## The growth law and the claim

**Student:** A nickel film on silicon is heated at a constant rate, Ni₂Si grows, and at some temperature the nickel is gone. How can that temperature give an activation energy, when the layer has been growing at every temperature on the way?

**Lecturer:** The energy comes from the way that temperature shifts with the heating rate. Fix the model first. A planar layer of Ni₂Si, of thickness $x$, lies between the nickel and an unlimited supply of silicon, and no other phase grows. We take nickel as the moving species, with a diffusivity $D$ that is uniform across the layer. Local equilibrium at the two interfaces fixes the drop $\Delta c$ in the number density of mobile nickel. We take the profile to be quasi-steady, so the flux is $D\,\Delta c/x$.

Two arriving nickel atoms make one formula unit, of volume $\Omega_s$. Hence $dx/dt=\Omega_s D\,\Delta c/(2x)$, or

$$\frac{d(x^2)}{dt}=K(T),\qquad K=\Omega_s D\,\Delta c=K_0\,e^{-E/kT}. \tag{1}$$

The Arrhenius form, with constant $K_0$ and $E>0$, is a further premise, and $k$ is Boltzmann's constant. Thus $E$ belongs to the product $D\,\Delta c$. Our convention makes $x^2=Kt$ at constant temperature; if you write $dx/dt=K'/x$ instead, put $K'=K/2$.

**Student:** Nothing in (1) ever stops the growth.

**Lecturer:** The supply of metal stops it. A film of thickness $h$, with volume $\Omega_m$ per atom, holds $h/\Omega_m$ atoms per unit area. They are used up when

$$x=x_f=\frac{\Omega_s}{\Omega_m}\,\frac{h}{2}. \tag{2}$$

We take the volume ratio as constant, so $x_f$ is the same for every heating rate. The ramp is $T=T_i+bt$ with $b>0$, the sample has a uniform temperature, and $x=0$ at $t=0$. Call $T_f$ the temperature at which $x$ reaches $x_f$. The claim is that, to leading order,

$$\ln\frac{b}{T_f^2}=\ln\frac{K_0k}{E\,x_f^2}-\frac{E}{kT_f}. \tag{3}$$

Both arguments of the logarithms are to be expressed in the same unit, $\mathrm{K^{-1}\,s^{-1}}$. A plot of $\ln(b/T_f^2)$ against $1/T_f$ is called a Kissinger plot.

**Student:** Leading order in what?

**Lecturer:** Define

$$u=\frac{E}{kT},\qquad \Delta=u_i-u_f,\qquad w_f=\frac{E\,b\,x_f^2}{k\,T_f^2\,K(T_f)},$$

where the subscripts $i$ and $f$ mark the start and the completion. Taking the logarithm of the definition of $w_f$ gives the identity

$$\ln\frac{b}{T_f^2}=\ln\frac{K_0k}{E\,x_f^2}-\frac{E}{kT_f}+\ln w_f. \tag{4}$$

So (3) says that $w_f$ is close to 1. I will show in two ways that $w_f\to1$ when $u_f$ and $\Delta$ both become large. The first condition means $kT_f\ll E$. The second means that $K$ rises by a large factor, $e^{\Delta}$, during the ramp.

## First derivation: integrating over the ramp

**Lecturer:** The right side of (1) does not contain $x$, so the increments of $x^2$ add. With $dt=dT/b$,

$$x_f^2=\frac{K_0}{b}\int_{T_i}^{T_f}e^{-E/kT}\,dT. \tag{5}$$

Substitute $T=E/(ku)$ and $dT=-E\,du/(ku^2)$. The minus sign reverses the limits, and

$$x_f^2=\frac{K_0E}{kb}\,I_2,\qquad I_n=\int_{u_f}^{u_i}\frac{e^{-u}}{u^n}\,du. \tag{6}$$

Insert this in the definition of $w_f$. The factors $b$ and $K_0$ cancel, leaving $w_f=u_f^2\,e^{u_f}I_2$.

**Student:** You have moved the difficulty into $I_2$. If you now approximate it, I want to know the error.

**Lecturer:** Integrate by parts and keep the remainder:

$$I_n=\frac{e^{-u_f}}{u_f^n}-\frac{e^{-u_i}}{u_i^n}-n\,I_{n+1}. \tag{7}$$

Put $n=2$ and multiply by $u_f^2e^{u_f}$:

$$w_f=1-\delta-2u_f^2e^{u_f}I_3,\qquad \delta=\left(\frac{u_f}{u_i}\right)^2e^{-\Delta}.$$

The integrand of $I_3$ is that of $I_2$ divided by $u$, and $u>u_f$ inside the interval. Therefore $0<I_3<I_2/u_f$, and the last term in $w_f$ has a magnitude between 0 and $2w_f/u_f$. The first limit gives $w_f<1-\delta$. The second gives $w_f>1-\delta-2w_f/u_f$, which we solve for $w_f$. Together,

$$\frac{1-\delta}{1+2/u_f}<w_f<1-\delta. \tag{8}$$

Since $\delta<e^{-\Delta}$, both bounds tend to 1 in the stated limit, and (4) becomes (3). Using $\ln(1+2/u_f)<2/u_f$, the term that (3) omits obeys

$$0<-\ln w_f<\frac{2}{u_f}-\ln(1-\delta).$$

For a cold start, meaning $\delta\to0$, we have dropped less than $2/u_f$ beside a retained term of size $u_f$.

**Student:** That still leaves my first objection. Where did all the lower temperatures go?

**Lecturer:** Rewrite the definition of $w_f$ as

$$x_f^2=w_f\,K(T_f)\,\tau,\qquad \tau=\frac{kT_f^2}{Eb}.$$

With $w_f$ near 1, the whole ramp produces the same layer as an anneal at $T_f$ lasting a time $\tau$. That is the time taken to cross the interval $kT_f^2/E$, over which $\ln K$ changes by 1 at its final slope. The lower temperatures are all counted, with exponentially falling weight, and the width of that interval is the origin of the $T_f^2$ in (3).

**Student:** Can you go beyond the bounds?

**Lecturer:** For a cold start let $u_i\to\infty$ and apply (7) with $n=2$, 3 and 4 in turn. The remainder is $24I_5$, and $I_5<e^{-u_f}/u_f^5$. Hence

$$w_f=1-\frac{2}{u_f}+\frac{6}{u_f^2}-R,\qquad 0<R<\frac{24}{u_f^3}. \tag{9}$$

## Second derivation: two rates that lock together

**Student:** All of that rests on one particular integral. Can you reach the law without it?

**Lecturer:** Yes. Return to (1) and compare two logarithmic rates, that of the squared thickness and that of the rate constant:

$$r=\frac{d\ln x^2}{dt}=\frac{K}{x^2},\qquad \gamma=\frac{d\ln K}{dt}=\frac{Eb}{kT^2}.$$

Because $r$ is the quotient of $K$ and $x^2$, its logarithmic derivative is $\gamma-r$. So

$$\frac{dr}{dt}=r\,(\gamma-r). \tag{10}$$

This is a logistic equation. When $r>\gamma$, the squared thickness grows proportionally faster than $K$, and $r$ falls. When $r<\gamma$, it rises. The layer is thus driven toward the state $r=\gamma$. If it is in that state when the metal runs out, then

$$\frac{K_0\,e^{-E/kT_f}}{x_f^2}=\frac{Eb}{kT_f^2}.$$

Multiply by $k/E$ and take logarithms, and you have (3).

**Student:** That is a large "if". At the start $x=0$, so $r$ is infinite. And $\gamma$ falls as the temperature rises, so $r$ is chasing a moving target.

**Lecturer:** Both objections can be settled with inequalities. Follow the ratio

$$w=\frac{\gamma}{r}=\frac{\gamma x^2}{K},$$

which starts at zero and equals $w_f$ at completion. As a clock use $\theta=\ln[K(T)/K(T_i)]$, which runs from 0 to $\Delta$ and has $d\theta=\gamma\,dt$. With a dot for the time derivative, (10) gives

$$\frac{d\ln w}{dt}=\frac{\dot\gamma}{\gamma}-\gamma+r.$$

Multiply by $w/\gamma$:

$$\frac{dw}{d\theta}=1-(1+\varepsilon)\,w,\qquad \varepsilon=-\frac{\dot\gamma}{\gamma^2}. \tag{11}$$

The number $\varepsilon$ measures how fast your target moves. In a linear ramp $\dot\gamma/\gamma=-2b/T$, so $\varepsilon=2kT/E=2/u$. It is positive and takes its largest value, $2/u_f$, at the end.

For the upper bound, look at $w=1$. There (11) gives $dw/d\theta=-\varepsilon<0$, so a solution that starts below 1 cannot reach 1.

For the lower bound, put $a=1+2/u_f$ and introduce a comparison function that suffers the largest $\varepsilon$ throughout:

$$\frac{dW}{d\theta}=1-aW,\qquad W(0)=0,\qquad W=\frac{1-e^{-a\theta}}{a}.$$

Subtract this equation from (11) and multiply by $e^{a\theta}$:

$$\frac{d}{d\theta}\left[e^{a\theta}(w-W)\right]=e^{a\theta}\,(a-1-\varepsilon)\,w.$$

The right side is positive for $0<\theta<\Delta$, and the bracket starts at zero. So $w$ stays above $W$, and at completion

$$\frac{1-e^{-a\Delta}}{1+2/u_f}<w_f<1. \tag{12}$$

The exponential answers your objection about the start, and the term $2/u_f$ answers the one about the moving target. For large $\Delta$ and $u_f$ we again get $w_f\to1$, and with it (3).

**Student:** But (8) and (12) are different inequalities.

**Lecturer:** They enclose the same number. We can write $\delta=e^{-\Delta}(1+\Delta/u_f)^{-2}$, while $e^{-a\Delta}=e^{-\Delta}e^{-2\Delta/u_f}$. Since $e^y>1+y$ for $y>0$, we have $e^{-a\Delta}<\delta$. The second route therefore has the tighter lower bound and the first has the tighter upper bound. For a cold start both reduce to $1/(1+2/u_f)<w_f<1$.

**Student:** Setting $r=\gamma$ makes $dr/dt$ vanish. Haven't you just located a maximum of the growth velocity?

**Lecturer:** No. The velocity is $v=K/(2x)$, so

$$\frac{d\ln v}{dt}=\gamma-\frac r2=\gamma\left(1-\frac{1}{2w}\right).$$

It increases whenever $w>1/2$. At $w=1/2$, equation (11) gives $dw/d\theta=(1-\varepsilon)/2$, which is positive for $u>2$. Once $w$ has passed $1/2$ it cannot return, and the layer accelerates until the nickel is gone. The temperature $T_f$ marks a cutoff, at which the velocity is still rising.

## Heating rate and film thickness

**Student:** By (3), runs at several rates with the same $x_f$ give a straight Kissinger plot of slope $-E/k$. But you dropped a term of order $1/u_f$. Isn't $E$ then wrong by that fraction?

**Lecturer:** The slope responds to the variation of that term from run to run. Hold $x_f$ and $T_i$ fixed. By (6), $b$ is proportional to $I_2$, so $b/T_f^2$ is proportional to $u_f^2I_2$. Differentiating at the lower limit of the integral gives $d\ln I_2/du_f=-1/w_f$. Define the apparent energy $E_{\rm app}$ as $-k$ times the slope of the plot. Then

$$\frac{E_{\rm app}}{E}=-\frac{d\ln(u_f^2I_2)}{du_f}=\frac{1}{w_f}-\frac{2}{u_f}.$$

For a cold start, (9) gives $1/w_f=1+2/u_f-2/u_f^2+O(u_f^{-3})$. The first-order terms cancel:

$$\frac{E_{\rm app}}{E}=1-\frac{2}{u_f^2}+O(u_f^{-3}). \tag{13}$$

**Student:** Is the prefactor as well protected?

**Lecturer:** It is not. Take two runs that finish at $u_1$ and $u_2$, and use $\ln w_f\approx-2/u_f$. The straight line through the two values of this term has slope $2/(u_1u_2)$ with respect to $u_f$, and intercept $-2/u_1-2/u_2$. So the chord of the Kissinger plot underestimates $E$ by a fraction of about $2/(u_1u_2)$, while it returns $K_0$ multiplied by about $\exp(-2/u_1-2/u_2)$. The error in the prefactor is of first order.

**Student:** And why must a thicker film finish hotter? In (3) the temperature stands on both sides.

**Lecturer:** Use (5), which contains no expansion. It says that $b\,x_f^2$ equals the integral of $K$ from $T_i$ to $T_f$, and that integral increases with $T_f$. Differentiation gives $d(b\,x_f^2)=K(T_f)\,dT_f$, and so

$$\frac{\partial T_f}{\partial\ln b}=w_f\,\frac{kT_f^2}{E},\qquad \frac{\partial T_f}{\partial\ln x_f}=2w_f\,\frac{kT_f^2}{E}. \tag{14}$$

Both are positive. Rate and thickness enter through the product $b\,x_f^2$, so doubling the nickel thickness shifts $T_f$ as much as quadrupling the rate.

**Student:** Then a straight Kissinger plot shows that diffusion controls the growth?

**Lecturer:** It does not. Suppose that $d(x^n)/dt$ follows an Arrhenius law, with $n=1$ describing growth limited by an interface reaction. Both derivations go through with $x^n$ in place of $x^2$, and the leading-order slope is again $-E/k$. What identifies $n$ is the thickness dependence: doubling the film is equivalent to multiplying the rate by $2^n$.

## A model film

**Student:** I would like to see how large these corrections are.

**Lecturer:** Take a model of the Ni₂Si layer with the assumed parameters $E$ = 1.5 eV, $K_0$ = 1 cm²/s and $(\Omega_s/\Omega_m)/2$ = 1.5. The results belong to this model and are not measured properties of the silicide. A metal film of 20 nm then gives $x_f$ = 30 nm, and we start each ramp at 300 K.

With $\Lambda=K_0E/(k\,b\,x_f^2)$, equation (6) reads $\Lambda I_2=1$, which we solve numerically for $T_f$. The leading-order law (3) reads $u^2e^u=\Lambda$. Its solution is the temperature

$$T_L=\frac{E}{2k\,W_0(\sqrt\Lambda/2)},$$

where $W_0$ is the principal branch of the Lambert function, the inverse of $y\,e^y$ for positive $y$.

| $b$ (K/s) | $T_f$ (K) | $T_L$ (K) | $u_f$ | $w_f$ | Lower bound in (12) |
|---|---|---|---|---|---|
| 0.1 | 568.9 | 567.8 | 30.60 | 0.9403 | 0.9386 |
| 1 | 612.1 | 610.8 | 28.44 | 0.9362 | 0.9343 |
| 10 | 662.2 | 660.5 | 26.29 | 0.9315 | 0.9293 |
| 100 | 720.8 | 718.7 | 24.15 | 0.9260 | 0.9235 |

The start term $\delta$ is largest for the slowest ramp, where it is 3.4 × 10⁻¹³. In every row $T_L$ lies below $T_f$. That follows from $w_f<1$: the full condition is $u_f^2e^{u_f}=\Lambda w_f$, whose root is the smaller one.

The two rates lock together early in the ramp: the ratio $w=\gamma/r$ climbs from zero within the first few units of $\theta$ and then stays just below 1, drifting slowly down as $\varepsilon=2/u$ grows. The plot follows the model film from 300 K at $b$ = 1 K/s, for which the nickel is gone at $\theta=\Delta$ = 29.6. By then $w$ has come down to 0.9362, just above the comparison function $W$, which has levelled off at 0.9343.

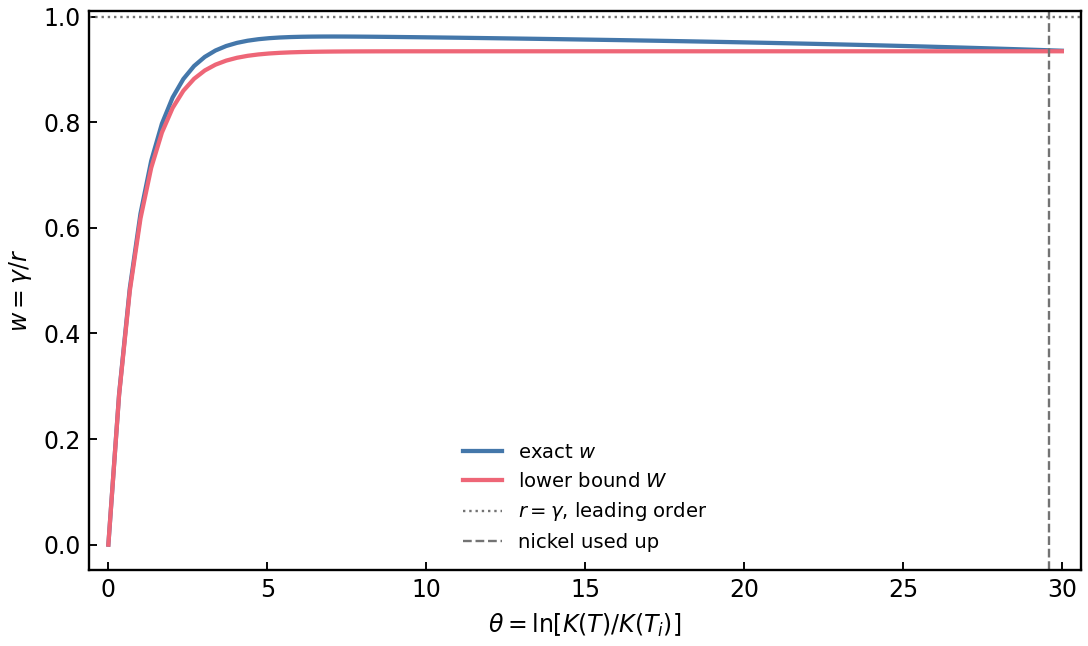

**Student:** Suppose I treat the slowest and the fastest run as data and analyse them with (3).

**Lecturer:** You obtain 1.496 eV, low by 0.24 percent; the estimate $2/(u_1u_2)$ for those two runs gives 0.27 percent. Your prefactor is 0.872 times the true one, against the estimate 0.862. And if you double the film at 1 K/s, completion moves from 612.1 K to 641.3 K.

## What each route assumes

**Student:** Both routes start from (1). In what sense are they independent?

**Lecturer:** They are independent as arguments, since neither uses a result of the other. They share the physical premises: one planar layer, quasi-steady diffusion between interfaces at local equilibrium, a rate constant fixed by the momentary temperature, and an end point fixed by the amount of metal. Their agreement checks the mathematics and does not test those premises.

The first route sums the whole history. To turn that sum into $I_2$, it needs constant $E$, $K_0$ and $b$ from $T_i$ to $T_f$. In return it gives the expansion (9), and from that the size of the error in the slope.

The second route is local. Equations (10) and (11) hold for any positive $K(t)$ that is twice differentiable and has $\gamma>0$. The Arrhenius form and the linear ramp entered when we evaluated $\gamma$ and $\varepsilon$. Suppose instead that $|\varepsilon|\le\eta<1$. The same comparison argument traps $w$ between the solutions of (11) with $\varepsilon=\eta$ and $\varepsilon=-\eta$ that share its starting value. These approach $1/(1+\eta)$ and $1/(1-\eta)$, with transients proportional to $e^{-(1+\eta)\theta}$ and $e^{-(1-\eta)\theta}$. For small $\eta$, once the transients have decayed, completion therefore occurs at $K(T_f)/x_f^2\approx\gamma(T_f)$.

**Student:** So the ramp need not be linear?

**Lecturer:** For an Arrhenius rate constant and any rising temperature, $\gamma=E\dot T/(kT^2)$, and

$$\varepsilon=\frac{kT}{E}\left(2-\frac{T\,\ddot T}{\dot T^2}\right).$$

Under the conditions just stated, (3) holds with $b$ read as the heating rate at completion. If $1/T$ falls linearly in time, then $T\ddot T=2\dot T^2$ and $\varepsilon$ vanishes. Starting from bare metal, (11) then gives $w_f=1-e^{-\Delta}$, with no correction in $1/u_f$ at all.

**Student:** One more objection. Equation (11) forgets its starting value. Yet if some silicide of thickness $x_i$ is there before the ramp, the first route says that $x_f^2$ must be replaced by $x_f^2-x_i^2$, with $x_f$ the total final thickness. That correction never decays. The routes seem to disagree.

**Lecturer:** Work out what is left of the starting value. It is $w_i=\gamma_i x_i^2/K(T_i)$, and (11) reduces it by the factor

$$\exp\left[-\int_0^{\Delta}(1+\varepsilon)\,d\theta\right]=\frac{K(T_i)}{K(T_f)}\,\frac{\gamma_f}{\gamma_i},$$

because $\varepsilon\,d\theta=-d\ln\gamma$. In a linear ramp this factor is $\delta$. The product with $w_i$ is $\gamma_f x_i^2/K(T_f)$, which is the fraction $x_i^2/x_f^2$ of $w_f$. A colder start makes the factor smaller, but it makes $w_i$ larger in the same proportion. The two routes thus agree, and both require $x_i^2\ll x_f^2$ for (3) as written. If $x_i$ is not small but is the same in every run, the replacement of $x_f^2$ by $x_f^2-x_i^2$ moves the intercept of the Kissinger plot, and the leading-order slope remains $-E/k$.